\section*{Question: Coulomb interaction at the midplane of a silicon film, from image charges}

A silicon film of thickness $W=3$~nm fills $|z|<W/2$ between thick SiO$_2$ layers, which I model as half-spaces. The film is at 300~K and has relative permittivity 11.7 (compiled value, Ioffe Institute). For the oxide I assume a relative permittivity of 3.9. Both media are linear, isotropic and local, the fields are static, and there are no free carriers that screen. I write $\epsilon_s$ and $\epsilon_o$ for the absolute permittivities of film and oxide, in SI units.

I want the interaction energy of two electrons that both sit at $z=0$, as a function of the in-plane wavenumber $q>0$:
\begin{equation}
V(q)=\int d^2r\, V(r)\,\exp(-i\mathbf q\cdot\mathbf r).
\end{equation}

\textbf{The following attempt is wrong, and I cannot find the faulty line.}

\begin{enumerate}
\item In unbounded silicon, an electron at $z=0$ gives another electron at height $z$ the energy $e^2\exp(-q|z|)/(2\epsilon_s q)$.
\item The interface at $z=W/2$ produces an image at $z=W$, and the interface at $z=-W/2$ produces one at $z=-W$. Each has the strength
\begin{equation}
g=\frac{\epsilon_s-\epsilon_o}{\epsilon_s+\epsilon_o}
\end{equation}
relative to the electron.
\item With these two images the matching conditions hold at both interfaces.
\item Adding the three contributions at $z=0$ gives
\begin{equation}
V_{\text{wrong}}(q)=\frac{e^2}{2\epsilon_s q}\left[1+2g\exp(-qW)\right].
\end{equation}
\end{enumerate}

At $q=0.1$~nm$^{-1}$ this yields 13.5~eV\,nm$^2$. Which step fails, and how large is the error?

\section*{Answer}

Step 3 fails. Each image is itself reflected in the opposite interface, so the two images start an infinite series.

\subsection*{The symptom}

Hold $q$ fixed and let $W\to0$. The film disappears, and the electrons sit in a uniform medium of permittivity $\epsilon_o$. The energy must then be $e^2/(2\epsilon_o q)$. Your formula gives $e^2(1+2g)/(2\epsilon_s q)$ instead, and the two differ by
\begin{equation}
\frac{e^2}{2q}\left[\frac1{\epsilon_o}-\frac{1+2g}{\epsilon_s}\right]
=\frac{e^2}{2q}\,\frac{(\epsilon_s-\epsilon_o)^2}{\epsilon_s\epsilon_o(\epsilon_s+\epsilon_o)} .
\end{equation}
This is positive for every mismatch $\epsilon_s\neq\epsilon_o$. With your permittivities, the attempt places the electrons in a medium of relative permittivity 5.85, although the medium that remains has 3.9.

\subsection*{The faulty line}

Let $\phi(z)$ be the energy of the second electron at height $z$, divided by $e^2/(2\epsilon_s q)$. Above the film, $\phi$ is proportional to $\exp(-qz)$, so $\phi'=-q\phi$ there. Continuity of $\phi$ and of the normal displacement then requires, just inside the film,
\begin{equation}
\epsilon_s\phi'+q\,\epsilon_o\phi=0\qquad\text{at } z=W/2 .
\end{equation}

The electron and its image at $z=W$ contribute $\exp(-qz)+g\exp[-q(W-z)]$. Inserting this sum gives $\epsilon_s(1-g)=\epsilon_o(1+g)$, which is your value of $g$. Step 2 is therefore sound as a statement about each interface taken alone.

The image at $z=-W$ adds $g\exp[-q(z+W)]$, and this term has no partner. It leaves
\begin{equation}
\epsilon_s\phi'+q\,\epsilon_o\phi=-(\epsilon_s-\epsilon_o)\,q\,g\exp(-3qW/2)
\end{equation}
at $z=W/2$. The right-hand side is nonzero whenever $\epsilon_s\ne\epsilon_o$, so step 3 is false.

\subsection*{The mended derivation}

Seen from the upper interface, the image at $-W$ is a source on the film side. It needs an image of strength $g^2$ at $2W$. The lower interface then needs an image of that one, and so on. The complete set has strength $g^{|n|}$ at $z=nW$, for all integers $n$.

To verify this, reflect in the plane $z=W/2$, which sends $nW$ to $(1-n)W$. Each source with $n\le0$ is paired with one of strength $g\,g^{|n|}=g^{|1-n|}$, as required, and the pairs use up the whole set. The same holds at the lower interface by symmetry. At $z=0$ the sources add up to
\begin{equation}
V(q)=\frac{e^2}{2\epsilon_s q}\left[1+2\sum_{n=1}^{\infty}x^n\right]
=\frac{e^2}{2\epsilon_s q}\,\frac{1+x}{1-x},\qquad x=g\exp(-qW).
\end{equation}
The geometric series converges because positive permittivities give $|g|<1$, and hence $|x|<1$.

Now set $t=\tanh(qW/2)$, so that $\exp(-qW)=(1-t)/(1+t)$. Multiplying numerator and denominator by $(\epsilon_s+\epsilon_o)(1+t)$ turns them into $2(\epsilon_s+\epsilon_o t)$ and $2(\epsilon_o+\epsilon_s t)$. The result is
\begin{equation}
\boxed{V(q)=\frac{e^2}{2\epsilon_s q}\,\frac{\epsilon_s+\epsilon_o t}{\epsilon_o+\epsilon_s t}},\qquad t=\tanh\frac{qW}{2}.
\end{equation}

A check without images starts from $\phi=\exp(-q|z|)+B\cosh(qz)$ inside the film. The interface condition gives
\begin{equation}
B=\frac{(\epsilon_s-\epsilon_o)\exp(-qW/2)}{\epsilon_s\sinh(qW/2)+\epsilon_o\cosh(qW/2)},
\end{equation}
and $\phi(0)=1+B$ reproduces the boxed fraction.

For $qW\to0$, $t\to0$ and $V\to e^2/(2\epsilon_o q)$: the outer medium screens, and the symptom is gone. For $qW\to\infty$, $t\to1$ and $V\to e^2/(2\epsilon_s q)$: the film screens.

\subsection*{The size of the error}

The relative deficit of your formula follows from the two closed forms:
\begin{equation}
\delta=1-\frac{V_{\text{wrong}}}{V}=\frac{2x^2}{1+x}.
\end{equation}
Its derivative with respect to $x$ is $2x(2+x)/(1+x)^2$, which is positive for $x>0$. Here $g=0.500$ is positive, so the deficit grows as $q$ falls. For your film the model gives:

\begin{center}
\begin{tabular}{ccccc}
$q$ (nm$^{-1}$) & $qW$ & $V_{\text{wrong}}$ (eV\,nm$^2$) & $V$ (eV\,nm$^2$) & $\delta$ (\%)\\
\hline
0.03 & 0.090 & 49.3 & 69.2 & 28.7\\
0.1 & 0.30 & 13.5 & 16.8 & 20.0\\
0.3 & 0.90 & 3.63 & 3.89 & 6.87\\
1 & 3.0 & 0.812 & 0.813 & 0.121
\end{tabular}
\end{center}

As $q\to0$ the deficit tends to $2g^2/(1+g)$, which is 33.3\,\% here.

The ratio of successive terms in the series is $x$. At $q=0.1$~nm$^{-1}$ it equals 0.370. Keeping $N$ image pairs leaves a deficit of $2x^{N+1}/(1+x)$, so three pairs still miss 2.75\,\% at this wavenumber.

Step 3 stops at one image pair, and the figure compares the resulting midplane energy with those from three pairs and from the full series, each divided by $e^2/(2\epsilon_s q)$, for $W=3$~nm and relative permittivities 11.7 and 3.9. At large $q$ the three curves merge and approach the limit in which the film screens. As $q$ falls they separate, and only the full series approaches the limit in which the oxide screens.

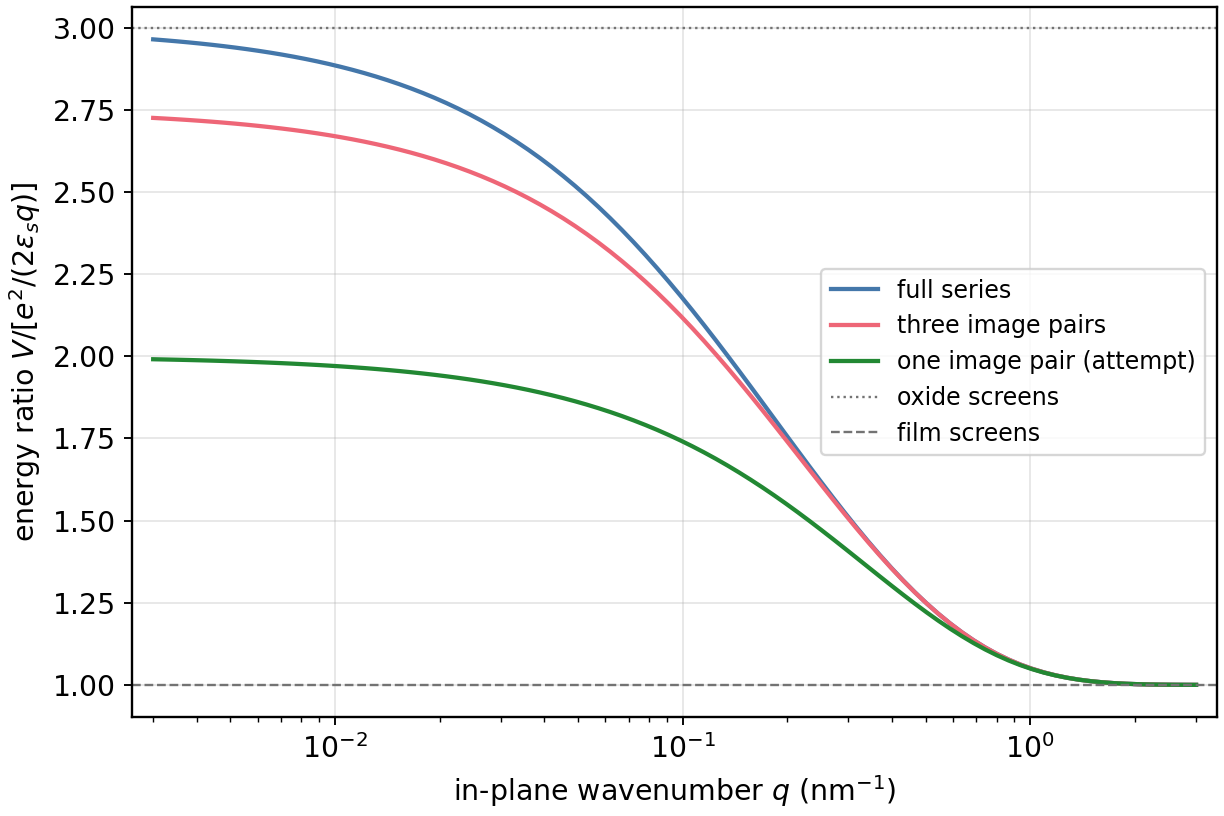

The error grows in a scattering rate. Take a singly charged impurity at the midplane and carriers confined to the midplane. In the first Born approximation the rate for a given momentum transfer $\hbar q$ is proportional to $|V(q)|^2$. The single image pair then underestimates it by the fraction $1-(1-\delta)^2$, which is 36.0\,\% at $q=0.1$~nm$^{-1}$.